FORWARD RECOVERY OVERSHOOT FROM QUASI-NEUTRAL DRIFT: LIMITS AND SCALING

1. Result and conventions

A p⁺/n/n⁺ diode is switched on by a current-density ramp J = a t. Before holes have filled the lightly doped n layer, that layer acts as a resistor, and its voltage overshoots. For a ramp that lasts long enough, the drift model of this page gives

V_FR = (2/3) W^(3/2) √[2a/(q μ_n μ_p N_D)].

Here W is the width of the n layer, N_D its donor density and q > 0 the elementary charge. The coordinate x runs from the p⁺ side (x = 0) to the n⁺ side (x = W), and J is positive in forward direction. V is the ohmic drop across the n layer; the two junction voltages are not part of it. We write

b = μ_n/μ_p, ρ = 1/(q μ_n N_D), Q(t) = ∫₀ᵗ J dt′.

Premises: full donor ionisation, constant mobilities, local neutrality n = p + N_D, no holes in the layer at t = 0, no diffusion and no recombination. The p⁺ side supplies holes without limit, and the n⁺ side blocks them. Sections 6 to 9 relax four of these premises one at a time.

The numbers refer to a model of a silicon epitaxial diode rated at 200 V, with W = 15 µm, N_D = 10¹⁵ cm⁻³ and T = 300 K. The rating does not enter the formulas. The mobilities are assumed: μ_n = 1350 cm²/(V s) and μ_p = 450 cm²/(V s), so b = 3. The reference ramp is a = 10¹¹ A/(cm² s), ending at J_F = 200 A/cm².

2. What dimensions alone fix

Take charge, length, time and voltage as base dimensions. The long-ramp overshoot can depend on a, W, qN_D, μ_n and μ_p. One combination of a, W, qN_D and μ_n has the dimension of a voltage, and b is the one remaining dimensionless group. Therefore

V_FR = W^(3/2) [a/(qN_D)]^(1/2) μ_n⁻¹ F(b).

The exponents of W, a and N_D follow without solving any transport equation. The transport problem has to supply F(b), which will turn out to be (2/3)√(2b).

Each further ingredient adds one group: a final current J_F adds J_F/J_W, a permittivity adds a relaxation time over t_W, a temperature adds a thermal voltage over V_FR, and a lifetime τ adds t_W/τ. Here t_W is the time at which the hole front reaches x = W, and J_W = a t_W.

3. The drift solution

With neutrality, the total current is J = qE[μ_n N_D + (μ_n + μ_p)p]. The hole current is then J_p = J f(p), with

f(p) = p/[bN_D + (1 + b)p].

Hole continuity, ∂p/∂t + (1/q)∂J_p/∂x = 0, becomes

∂p/∂t + (J/q) f′(p) ∂p/∂x = 0, f′(p) = bN_D/[bN_D + (1 + b)p]².

A given density p thus moves at the speed (J/q)f′(p). This speed falls as p rises, so the densities starting together at x = 0 spread into a fan: x = (Q/q)f′(p). The foremost point has p = 0 and lies at

x_f = Q/(q b N_D).

Inside the fan,

bN_D + (1 + b)p = bN_D √(x_f/x),
E = ρJ √(x/x_f).

Ahead of the front, E = ρJ. Integrating both parts for x_f ≤ W gives

V = ρJ[(2/3)x_f + W − x_f] = ρJ(W − x_f/3).

Charge balance: the fan contains Q/[q(1 + b)] holes per area. If the p⁺ side blocks electrons, the injected number is Q/q, and the fraction b/(1 + b) stays at x = 0. Without diffusion this remainder has zero thickness and unbounded density, and it adds no voltage.

For the ramp, Q = at²/2 and x_f ∝ t². Hence

dV/dt = ρa(W − x_f).

The voltage rises until x_f = W. This happens at

t_W = √(2q b N_D W/a), J_W = √(2a q b N_D W),

and V = (2/3)ρJ_W W, which is the V_FR of section 1.

After arrival, holes collect at the blocking n⁺ side. Since f′ > 0, no disturbance travels back into the layer, and the fan in 0 < x < W keeps its form. Then

V = (2/3)ρJ W^(3/2)/√x_f.

On a continuing ramp both J and √x_f grow as t, so V stays at V_FR. The maximum is a plateau that begins at t_W. At equal current, V is below the unmodulated ρJW at every t > 0.

For the reference ramp, t_W = 3.80 ns, J_W = 380 A/cm² and V_FR = 1.76 V.

4. Final current: the main crossover

Let the ramp stop at J_F and the current stay constant afterwards. Define j = J_F/J_W. At the end of the ramp x_f/W = j² as long as j ≤ 1. From then on x_f grows at fixed J, so V falls. The peak is therefore

V_pk = V_FR · j(3 − j²)/2 for j ≤ 1,
V_pk = V_FR for j ≥ 1.

Small j. The leading law is the unmodulated resistor, and the first correction is quadratic:

V_pk = ρJ_F W(1 − j²/3).

This two-term form is the complete model result up to j = 1.

Near j = 1. With j = 1 − d,

V_pk/V_FR = 1 − 3d²/2 + d³/2.

The linear term is absent, so the curve joins the plateau with zero slope.

Crossover. The straight line ρJ_F W meets the plateau V_FR at j = 2/3. There the peak is 0.852 of V_FR. The front itself reaches the far side by the end of the ramp from j = 1 on.

The peak bends away from the resistor line well before the plateau, passes below the crossing of the two limiting laws at j = 2/3, and joins the plateau smoothly at j = 1. Plotted is V_pk/V_FR against j = J_F/J_W, together with the resistor law ρJ_F W on the same scale. In these variables the drift model gives one curve for all values of a, W, N_D and the mobilities.

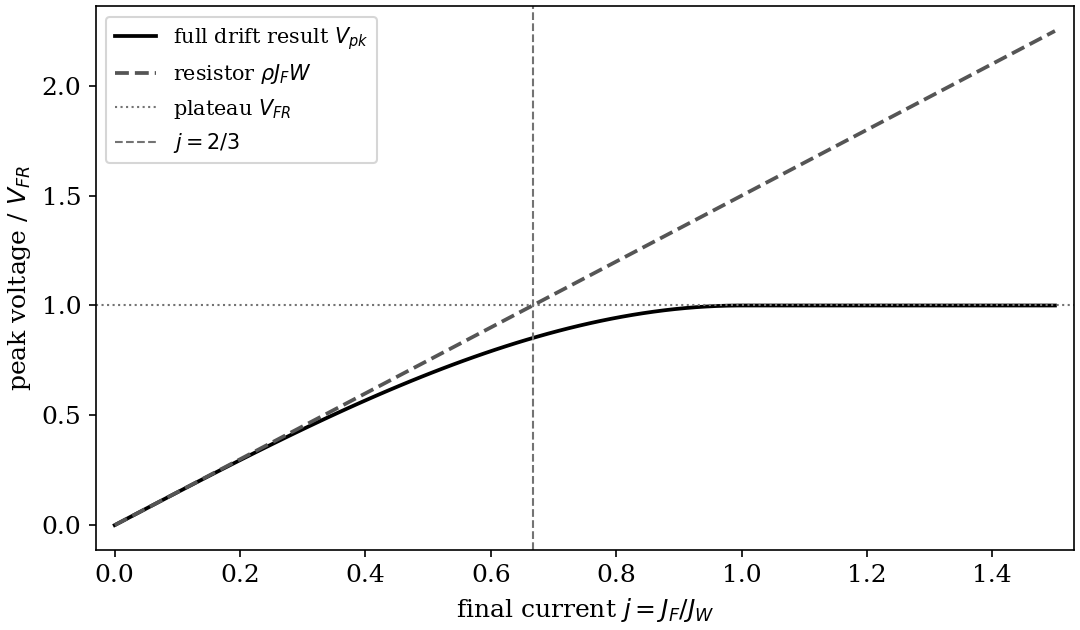

For the reference ramp j = 0.527. The ramp ends before the front arrives, and V_pk = 1.26 V. The unmodulated value ρJ_F W is 1.39 V.

Long times. At constant current, x_f eventually grows linearly in t. After arrival the voltage then decays as t^(−1/2). This follows from the premises of section 1, which contain no process that would set a steady hole density.

5. Small and large values of each parameter

At fixed J_F, the ratio V_pk/(ρJ_F W) depends on the parameters only through

j² = J_F² μ_p/(2a q μ_n N_D W).

Setting j = 1 defines a crossover value, marked by a star, for one parameter with the others held fixed:

a* = J_F²/(2q b N_D W)
W* = J_F²/(2q b N_D a)
N* = J_F²/(2q b a W)
μ_p* = 2a q μ_n N_D W/J_F²
μ_n* = J_F² μ_p/(2a q N_D W)

Ramp rate a.
Below a*: V_pk = V_FR ∝ a^(1/2).
Above a*: V_pk = ρJ_F W[1 − a*/(3a)].
A faster ramp raises the peak towards a ceiling, and the distance to the ceiling shrinks as 1/a.

Width W.
Below W*: V_pk ∝ W^(3/2).
Above W*: V_pk = ρJ_F(W − W*/3).
A thick layer gives a linear law with a constant offset. The modulated region removes the resistance of a length W*/3, whatever the total width.

Doping N_D.
Below N*: V_pk ∝ N_D^(−1/2).
Above N*: V_pk = [J_F W/(q μ_n N_D)][1 − N*/(3N_D)].
Low doping lowers the conductivity, but it also speeds up the front. This turns the inverse law into an inverse square root.

Hole mobility μ_p.
Below μ_p*: V_pk = ρJ_F W[1 − μ_p/(3μ_p*)].
Above μ_p*: V_pk ∝ μ_p^(−1/2).
Slow holes leave the layer unmodulated, so μ_p drops out of the leading term.

Electron mobility μ_n.
Below μ_n*: V_pk ∝ μ_n^(−1/2).
Above μ_n*: V_pk = [J_F W/(q μ_n N_D)][1 − μ_n*/(3μ_n)].

Crossover values around the reference point:

Parameter | reference | crossover
a, A/(cm² s) | 10¹¹ | 2.77 × 10¹⁰
W, µm | 15 | 4.16
N_D, cm⁻³ | 10¹⁵ | 2.77 × 10¹⁴
μ_p, cm²/(V s) | 450 | 1620
μ_n, cm²/(V s) | 1350 | 374

The next table varies a at fixed J_F = 200 A/cm². V_FR is the long-ramp value, and V_pk includes the stop at J_F.

a, A/(cm² s) | t_W, ns | J_W, A/cm² | V_FR, V | V_pk, V
10⁹ | 38.0 | 38.0 | 0.176 | 0.176
10¹⁰ | 12.0 | 120 | 0.555 | 0.555
10¹¹ | 3.80 | 380 | 1.76 | 1.26
10¹² | 1.20 | 1200 | 5.55 | 1.37

The first two rows lie on the plateau side, and the last two on the resistor side.

6. Limited hole supply

Now let the boundary hold p at a finite value p₀. Define

s = 1 + (1 + b)p₀/(bN_D).

The fan now starts at x = x_f/s². Between x = 0 and that point p = p₀ and E = ρJ/s. Adding the three regions gives, for x_f ≤ W,

V = ρJ[W − (x_f/3)(1 − s⁻³)].

Large p₀. At arrival the voltage exceeds V_FR by the relative amount 1/(2s³), which falls as p₀⁻³.

Small p₀. At arrival V/(ρJ_W W) → 1 − (1 + b)p₀/(bN_D). The layer then stays nearly unmodulated.

Crossover. The small-p₀ line meets the value 2/3 of unlimited supply at p₀ = bN_D/[3(1 + b)], here 2.50 × 10¹⁴ cm⁻³. For an assumed p₀ of 10¹⁶ cm⁻³ the relative excess at arrival is 0.017 %.

Finite supply also tilts the plateau. For W < x_f < s²W,

V = ρJ[(2/3)W^(3/2)/√x_f + x_f/(3s³)].

On a continuing ramp the first term is constant in time, and the second grows as t³.

7. Recombination

Let holes recombine at the rate p/τ with a constant lifetime τ. Following one element of the fan, dp/dt = −p/τ. An element with density p at time t had the density p·exp[(t − t′)/τ] at the earlier time t′. Define

y = bN_D/[bN_D + (1 + b)p], k = t/τ, v = t′/t.

Integrating the speed along the path, with J = at′, gives the position

x/x_f = ξ(y) = ∫₀¹ 2v y²/[y + (1 − y)e^(k(1−v))]² dv.

The front has y = 1, so ξ = 1 and x_f is unchanged. The local field is ρJy. The fan therefore drops ρJx_f G(k), where integration by parts gives

G(k) = ∫ y dξ = 1 − ∫₀¹ ξ dy.

Before arrival V = ρJ{W − x_f[1 − G(k)]}.

Long lifetime, k → 0. Expanding the exponential to first order yields

G = 2/3 + k/18.

At arrival this raises the voltage by the relative amount t_W/(12τ).

Short lifetime, k → ∞. Substitute r = k(1 − v). The leading part of ξ is (2/k)[−ln(1 − y) − y], and its integral over y is 1/k. Hence

G = 1 − 1/k.

The layer returns to the unmodulated resistor.

Crossover. The large-k form meets the recombination-free value 2/3 at k = 3, that is, at τ = t_W/3. With an assumed lifetime of 50 ns, the reference ramp has t_W/τ = 0.0759, and the first-order rise is 0.63 %.

8. Diffusion and temperature

Let V_T = k_B T/q. For nondegenerate carriers the Einstein relation gives D_p = μ_p V_T, which is also the ambipolar diffusion coefficient at the dilute edge of the fan. Compare the spreading length √(2D_p t_W) with W. Let E_W = ρJ_W be the field at the front on arrival. From section 3, W = μ_p E_W t_W/2 and E_W W = (3/2)V_FR. Therefore

λ = √(2D_p t_W)/W = 2√[V_T/(E_W W)] = 2√[2V_T/(3V_FR)].

Small λ is the drift regime. The condition λ = 1 marks the crossover to transport in which diffusion spans the layer:

V_FR = (8/3)V_T, a_D = 8V_T² q μ_n μ_p N_D/W³.

At fixed mobilities a_D grows as T². Here a_D = 1.54 × 10⁸ A/(cm² s), and λ = 0.198 for the reference ramp. At the slowest ramp of the table λ = 0.627. These values place the crossover; they are not corrections to V_FR.

The dense end of the fan has its own scale. As x → 0, the hole drift current tends to J/(1 + b), and the ambipolar diffusion coefficient tends to D_a = 2bμ_p V_T/(1 + b). With the leading gradient of the fan, the diffusion and drift currents are equal at

x_D/W = {bV_T/[(1 + b)E_W W]}^(2/3).

The ohmic drop of the drift solution between 0 and x_D is (2/3)bV_T/(1 + b). It is less than V_T and does not depend on a, W or N_D. This leading form requires x_D ≪ W and p ≫ N_D at x_D.

9. Neutrality and the first instants

The dielectric relaxation time of the unmodulated layer is τ_d = ε_r ε₀/(q μ_n N_D). With the compiled static dielectric constant ε_r = 11.7 of silicon at 300 K (Ioffe Institute), τ_d = 4.79 ps.

Consider first a uniform layer without injected holes. Including displacement current,

E/ρ + ε_r ε₀ dE/dt = at, E(0) = 0,

which gives

V = ρaW[t − τ_d(1 − e^(−t/τ_d))].

For t ≪ τ_d this is a capacitor, V = aWt²/(2ε_r ε₀). For t ≫ τ_d it is the resistor with the relative correction −τ_d/t. The two leading laws meet at t = 2τ_d.

Now test the fan for neutrality. Gauss's law assigns it the space charge ε_r ε₀ dE/dx. Divided by the electron charge density qn, this equals

(bτ_d/t)·(1 + b)u/(1 + bu), u = √(x_f/x).

The ratio is bτ_d/t at the front and approaches its upper bound (1 + b)τ_d/t at x = 0. Neutrality at arrival therefore requires

η = (1 + b)τ_d/t_W ≪ 1.

For the reference ramp η = 0.00505. Setting η = 1 gives the ramp rate a_ε = 2q b N_D W/[(1 + b)τ_d]² = 3.93 × 10¹⁵ A/(cm² s).

10. The window of the scaling law

Each group depends on the design parameters as a product of powers:

Group | a | W | N_D | premise when small
λ, diffusion | −1/4 | −3/4 | 1/4 | drift dominates spreading
η, space charge | 1/2 | −1/2 | −3/2 | the fan is neutral
t_W/τ, recombination | −1/2 | 1/2 | 1/2 | holes survive the transit

A slower ramp strengthens diffusion and recombination, whereas a faster ramp strengthens space charge. A wider layer weakens the first two groups and strengthens the third. At fixed mobilities, W and N_D, the conditions λ < 1 and η < 1 confine the ramp to a_D < a < a_ε. All four ramps of the table lie inside this interval.

To place a new design, compute J_W first. If J_F is larger, use V_FR. If J_F is smaller, use ρJ_F W(1 − j²/3). If J_F is larger, then evaluate λ, η and t_W/τ to check the neglect of diffusion, space charge and recombination at arrival.